\section{Pinch limit for hydrogen in countercurrent stepwise reduction}

\subsection{Statement and premises}

An oxide loses its oxygen in $n$ steps, numbered from the metal upward, so that step 1 yields the metal and step $n$ consumes the feed oxide. All amounts refer to the quantity of oxide that contains one mole of metal atoms. Step $j$ removes $o_j$ moles of oxygen atoms, and
\begin{equation}
S_j=o_1+\dots+o_j ,\qquad S_0=0 .
\label{eq:S}
\end{equation}
The feed therefore carries $S_n$ moles of oxygen. Solid and gas move in opposite directions: $G$ moles of dry hydrogen enter where the metal leaves. Let $K_j$ be the ratio $p_{\mathrm{H_2O}}/p_{\mathrm{H_2}}$ at which the two solids of step $j$ coexist. Complete reduction to the metal requires
\begin{equation}
G\;\ge\;G_{\min}=\max_{1\le j\le n} S_j\,\frac{1+K_j}{K_j} .
\label{eq:bound}
\end{equation}
The step that supplies the maximum is the pinch.

The premises are these. Temperature and total pressure are uniform and the gas is ideal. The solids are pure, mutually immiscible phases of fixed composition, and none of them evaporates. The operation is steady. The contact is a cascade of stages, and the gas and the solid that leave a stage are in equilibrium with each other. Each intermediate oxide has its own stability interval, which means $K_1<K_2<\dots<K_n$.

The smallest model in which different steps compete for the maximum has two steps. It is solved here with two stages and the stoichiometry of the chain $\mathrm{MoO_3}\to\mathrm{MoO_2}\to\mathrm{Mo}$, for which $o_1=2$, $o_2=1$, $S_1=2$ and $S_2=3$.

\subsection{Equilibrium in one stage}

Written for one mole of hydrogen, the two steps are
\begin{align}
\tfrac12\,\mathrm{MoO_2}+\mathrm{H_2}&\to\tfrac12\,\mathrm{Mo}+\mathrm{H_2O}, & K_1&=e^{-\Delta_1/RT},\\
\mathrm{MoO_3}+\mathrm{H_2}&\to\mathrm{MoO_2}+\mathrm{H_2O}, & K_2&=e^{-\Delta_2/RT},
\end{align}
where $\Delta_j$ is the standard reaction Gibbs energy per mole of hydrogen, with both gases referred to the same standard pressure. For the reaction of a whole mole of $\mathrm{MoO_2}$ with two moles of hydrogen the mass-action constant is $K_1^2$; the quantity in Eq.~\eqref{eq:bound} is the pressure ratio $K_1$.

Each oxygen atom taken from the solid turns one hydrogen molecule into one water molecule. The total amount of gas is thus $G$ in every stage. Let $w$ be the amount of water in the gas leaving a stage and $x$ the amount of oxygen in the solid leaving it. While step $j$ operates, the Gibbs energy $\mathcal F$ of the stage, divided by $RT$, is up to a constant
\begin{equation}
\mathcal F(w)=\frac{\Delta_j}{RT}\,w+w\ln\frac{w}{G}+(G-w)\ln\frac{G-w}{G} .
\label{eq:F}
\end{equation}
The total pressure contributes a constant because the amount of gas does not change. The derivative is
\begin{equation}
\frac{d\mathcal F}{dw}=\ln\frac{w}{G-w}-\ln K_j .
\label{eq:dF}
\end{equation}
It vanishes at $w=\varphi_jG$, with the equilibrium water fraction
\begin{equation}
\varphi_j=\frac{K_j}{1+K_j} .
\label{eq:phi}
\end{equation}
Growing $w$ at fixed total oxygen means shrinking $x$, so the stage passes from step 2 to step 1. There $-\ln K_j$ jumps upward, since $K_1<K_2$. The derivative thus increases throughout, and the minimum is unique. With the abbreviations
\begin{equation}
a=\varphi_1G,\qquad b=\varphi_2G,\qquad a<b ,
\end{equation}
the equilibrium pairs are
\begin{equation}
\begin{array}{ll}
w\le a: & x=0 \text{ is possible},\\
w=a: & 0\le x\le 2,\\
a\le w\le b: & x=2 \text{ is possible},\\
w=b: & 2\le x\le 3,\\
w\ge b: & x=3 \text{ is possible}.
\end{array}
\label{eq:stairs}
\end{equation}
These pairs form a staircase: if two of them have $w>w'$, then $x\ge x'$.

A stage is fixed by the total oxygen $\tau=x+w$ that enters it with solid and gas. Following the staircase gives the solid that leaves,
\begin{equation}
X(\tau)=\min[\max(\tau-a,0),2]+\min[\max(\tau-2-b,0),1] .
\label{eq:X}
\end{equation}

\subsection{Two stages in closed form}

Stage 1 receives the dry hydrogen and delivers the product; stage 2 receives the $\mathrm{MoO_3}$ and releases the spent gas. Let $x_m$ and $w_m$ be the oxygen in the solid and the water in the gas leaving stage $m$. The oxygen balances around stage 1 and around both stages are
\begin{equation}
w_1=x_2-x_1,\qquad w_2=3-x_1 .
\label{eq:balance}
\end{equation}
With Eq.~\eqref{eq:X} the steady state obeys
\begin{equation}
x_1=X(x_2),\qquad x_2=X(3+x_2-x_1) .
\label{eq:steady}
\end{equation}

The oxygen left in the product is unique. Suppose two steady states had $x_1<x_1'$. Then $w_2>w_2'$ by Eq.~\eqref{eq:balance}, and the staircase gives $x_2\ge x_2'$. Hence $w_1=x_2-x_1>x_2'-x_1'=w_1'$, and the staircase gives $x_1\ge x_1'$, a contradiction. It therefore suffices to exhibit one solution for every $G$:
\begin{equation}
\begin{array}{llllll}
 & \text{condition} & x_1 & x_2 & w_1 & w_2\\ \hline
\text{I} & a\ge3 & 0 & 0 & 0 & 3\\
\text{II} & 2\le a<3\le b & 0 & 2 & 2 & 3\\
\text{III} & a<2,\ b-a\ge1 & 2-a & 2 & a & 1+a\\
\text{IV} & 1\le b<3,\ b-a<1 & 3-b & 3-b+a & a & b\\
\text{V} & b<1 & 3-b & 3 & b & b
\end{array}
\label{eq:regimes}
\end{equation}
Each line satisfies the balances~\eqref{eq:balance}, and each pair $(w_m,x_m)$ lies on the staircase~\eqref{eq:stairs}. In line III, for instance, stage 2 has $x_2=2$ and $w_2=1+a$, which lies between $a$ and $b$ because $b-a\ge1$. In line IV, $x_2$ lies between 2 and 3 because $0<b-a<1$.

The five conditions cover all cases. For $a\ge3$ line I applies. For $2\le a<3$ either $b\ge3$, which is line II, or $b<3$, which implies $b-a<1$ and is line IV. For $a<2$ the sign of $b-a-1$ separates line III from lines IV and V, and $b-a<1$ then implies $b<3$.

All lines combine into one formula for the oxygen left in the product,
\begin{equation}
x_1=\max\left(0,\;2-\varphi_1G,\;3-\varphi_2G\right) .
\label{eq:residual}
\end{equation}
It vanishes if and only if $\varphi_1G\ge2$ and $\varphi_2G\ge3$, that is,
\begin{equation}
G\ge\max(G_1,G_2),\qquad
G_1=2\,\frac{1+K_1}{K_1},\qquad
G_2=3\,\frac{1+K_2}{K_2} .
\label{eq:two}
\end{equation}
This is Eq.~\eqref{eq:bound} for $n=2$. The two-stage model attains the limit itself, with equality.

One stage does not attain it. With a single stage, $x=0$ requires $w=3\le a$, hence $G\ge3/\varphi_1$. This exceeds $G_1=2/\varphi_1$, and it exceeds $G_2=3/\varphi_2$ because $\varphi_1<\varphi_2$. Two stages are thus the smallest cascade that shows the result.

\subsection{Which step is the pinch}

Step 2 is the pinch when $G_2>G_1$, which is equivalent to
\begin{equation}
\frac{3}{K_2}>\frac{2-K_1}{K_1} .
\end{equation}
For $K_1\ge2$ this holds for every $K_2$. For $K_1<2$ it holds below the crossover value
\begin{equation}
K_2^{*}=\frac{3K_1}{2-K_1} .
\label{eq:cross}
\end{equation}
Since $3>2-K_1$, the crossover lies above $K_1$. There is then a window $K_1<K_2<K_2^{*}$ in which the intermediate oxide is stable and the upper step still sets the hydrogen demand.

\subsection{Numbers}

Parameter set A is evaluated at $850$~K with the assumed reaction Gibbs energies $\Delta_1=16$~kJ/mol and $\Delta_2=-100$~kJ/mol. Parameter set B uses the assumed ratios $K_1=1$ and $K_2=1.2$ and places the pinch at the other step. The results belong to these model parameters. The test flow is the fraction $0.8$ of $G_{\min}$ in set A and $0.9$ of $G_{\min}$ in set B. Flows are in moles of hydrogen, and oxygen contents in moles of atoms, per mole of metal atoms.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Set A & Set B\\
\hline
$K_1$ & $0.104$ & $1$\\
$\log_{10}K_2$ & $6.15$ & $0.0792$\\
$G_1$ & $21.2$ & $4$\\
$G_2$ & $3.00$ & $5.50$\\
$G_{\min}$ & $21.2$ & $5.50$\\
Pinched step & 1 & 2\\
Test flow $G$ & $17.0$ & $4.95$\\
$x_2$ at the test flow & $2$ & $2.77$\\
$x_1$ at the test flow & $0.400$ & $0.300$\\
\hline
\end{tabular}
\end{center}

In set A the crossover value~\eqref{eq:cross} is $K_2^{*}=0.164$, and $K_2$ lies above it. The reduction of the dioxide is the pinch. At $G=G_{\min}$ the gas leaving stage 1 has the ratio $K_1$, and the spent gas leaving stage 2 has the ratio
\begin{equation}
\frac{w_2}{G-w_2}=\frac{3}{G_{\min}-3}=0.164 .
\end{equation}
This lies between $K_1$ and $K_2$, so $\mathrm{MoO_2}$ is the stable solid in stage 2. The converted fraction of the hydrogen is $3/G_{\min}=0.141$. The unconverted remainder cannot be saved by adding stages, as the general proof below shows.

With the same flow $G_{\min}$, a single stage fed with $\mathrm{MoO_3}$ would reach $w=\varphi_1G_{\min}=2$ and leave $x=1$. Half of the metal atoms would remain in $\mathrm{MoO_2}$. To finish the reduction, the single stage needs $3/\varphi_1=31.9$ moles of hydrogen, which is $3/2$ times $G_{\min}$.

At the test flow of set A, line III of Eq.~\eqref{eq:regimes} applies. The product retains oxygen as $\mathrm{MoO_2}$, which holds the fraction $x_1/2=0.200$ of the metal atoms.

The demand in set A responds to $\Delta_1$ through $1/K_1$. A shift of $\Delta_1$ by $\delta$ changes $G_1$ by
\begin{equation}
\delta G_1=\frac{2}{K_1}\left(e^{\delta/RT}-1\right) .
\label{eq:sens}
\end{equation}
For $\delta=1$~kJ/mol this is $2.92$ moles of hydrogen per mole of metal atoms.

In set B the test flow exceeds $G_1$, yet the product still contains oxygen. Line IV explains this. The gas leaves stage 2 with the ratio $K_2$ before all trioxide there has reacted. Some trioxide passes down to stage 1, where its additional oxygen uses up hydrogen that the dioxide needs. The shortage arises at step 2 and appears in the product as unreduced dioxide. Testing the lowest step by itself would miss it.

The hydrogen demand $G_2$ of step 2 is compared with the demand $G_1$ of step 1 as $K_2$ varies, with $K_1=1$ held fixed as in set B. The higher curve is $G_{\min}$: step 2 is the pinch below the crossover $K_2^{*}=3$ and step 1 above it. Set B, at $K_2=1.2$, lies on the side where step 2 sets the demand.

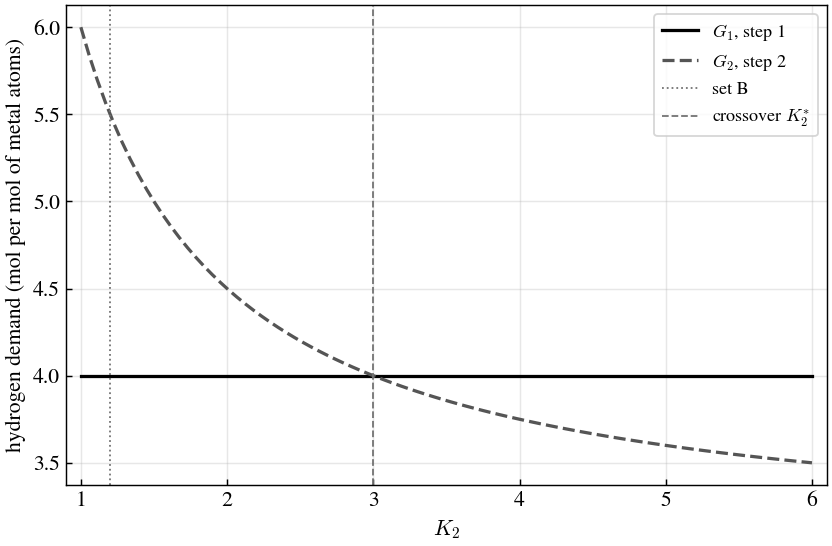

\subsection{Comparison with the general statement}

For $n$ steps the staircase has $n$ risers: a solid with $S_{j-1}<x<S_j$ coexists with gas of water content $w=\varphi_jG$, and a solid with $x=S_j$ and $1\le j<n$ coexists with $\varphi_jG\le w\le\varphi_{j+1}G$. At the ends, $x=0$ requires $w\le\varphi_1G$, and $x=S_n$ requires $w\ge\varphi_nG$. A solid with $x<S_j$ therefore implies
\begin{equation}
w\le\varphi_jG .
\label{eq:cap}
\end{equation}

\paragraph{Necessity.} Take any number $N$ of stages, numbered from the metal end, and write $x_{N+1}=S_n$ for the feed. Choose a step $j$ and suppose $x_1<S_j$. Let $m$ be the largest index with $x_m<S_j$; then $x_{m+1}\ge S_j$. The oxygen balance around stages 1 to $m$ and Eq.~\eqref{eq:cap} give
\begin{equation}
S_j-x_1\le x_{m+1}-x_1=w_m\le\varphi_jG .
\end{equation}
Hence
\begin{equation}
x_1\ge S_j-\varphi_jG ,
\label{eq:lower}
\end{equation}
which also holds when $x_1\ge S_j$. Complete reduction, $x_1=0$, thus requires $G\ge S_j/\varphi_j$ for every $j$, and this is Eq.~\eqref{eq:bound}. The number of stages does not enter. For $n=2$ the largest of the lower bounds~\eqref{eq:lower}, together with $x_1\ge0$, is the value~\eqref{eq:residual} that two stages attain. More stages therefore cannot lower the residual oxygen of the two-step chain.

\paragraph{Sufficiency.} Let $G\ge S_j/\varphi_j$ for every $j$, and take $N=n$ stages. Start at the feed end and set $w_m=x_{m+1}$, which is the balance for $x_1=0$. For $x_m$ choose the lowest oxygen content that coexists with $w_m$. If $x_{m+1}=S_i$ with $i\ge1$, then $w_m=S_i\le\varphi_iG$, and the lowest coexisting content is at most $S_{i-1}$. It is again one of the values $S_0,\dots,S_{n-1}$. If $x_{m+1}=0$, then $w_m=0$ and $x_m=0$. Each stage thus descends by at least one step until the metal is reached, and $n$ stages suffice for $x_1=0$. The construction is a steady state with the assumed balance, so the bound is attained. The argument that made $x_1$ unique for two stages carries over stage by stage, and no other steady state leaves oxygen in the product.

For $n=2$ the construction reproduces lines I and II of Eq.~\eqref{eq:regimes}. The factor $S_j$ in the bound is the water gathered from step $j$ and all steps below it, because the gas that serves step $j$ has already served those steps. The factor $(1+K_j)/K_j$ is the amount of gas that can carry one mole of this water while step $j$ still runs toward the metal.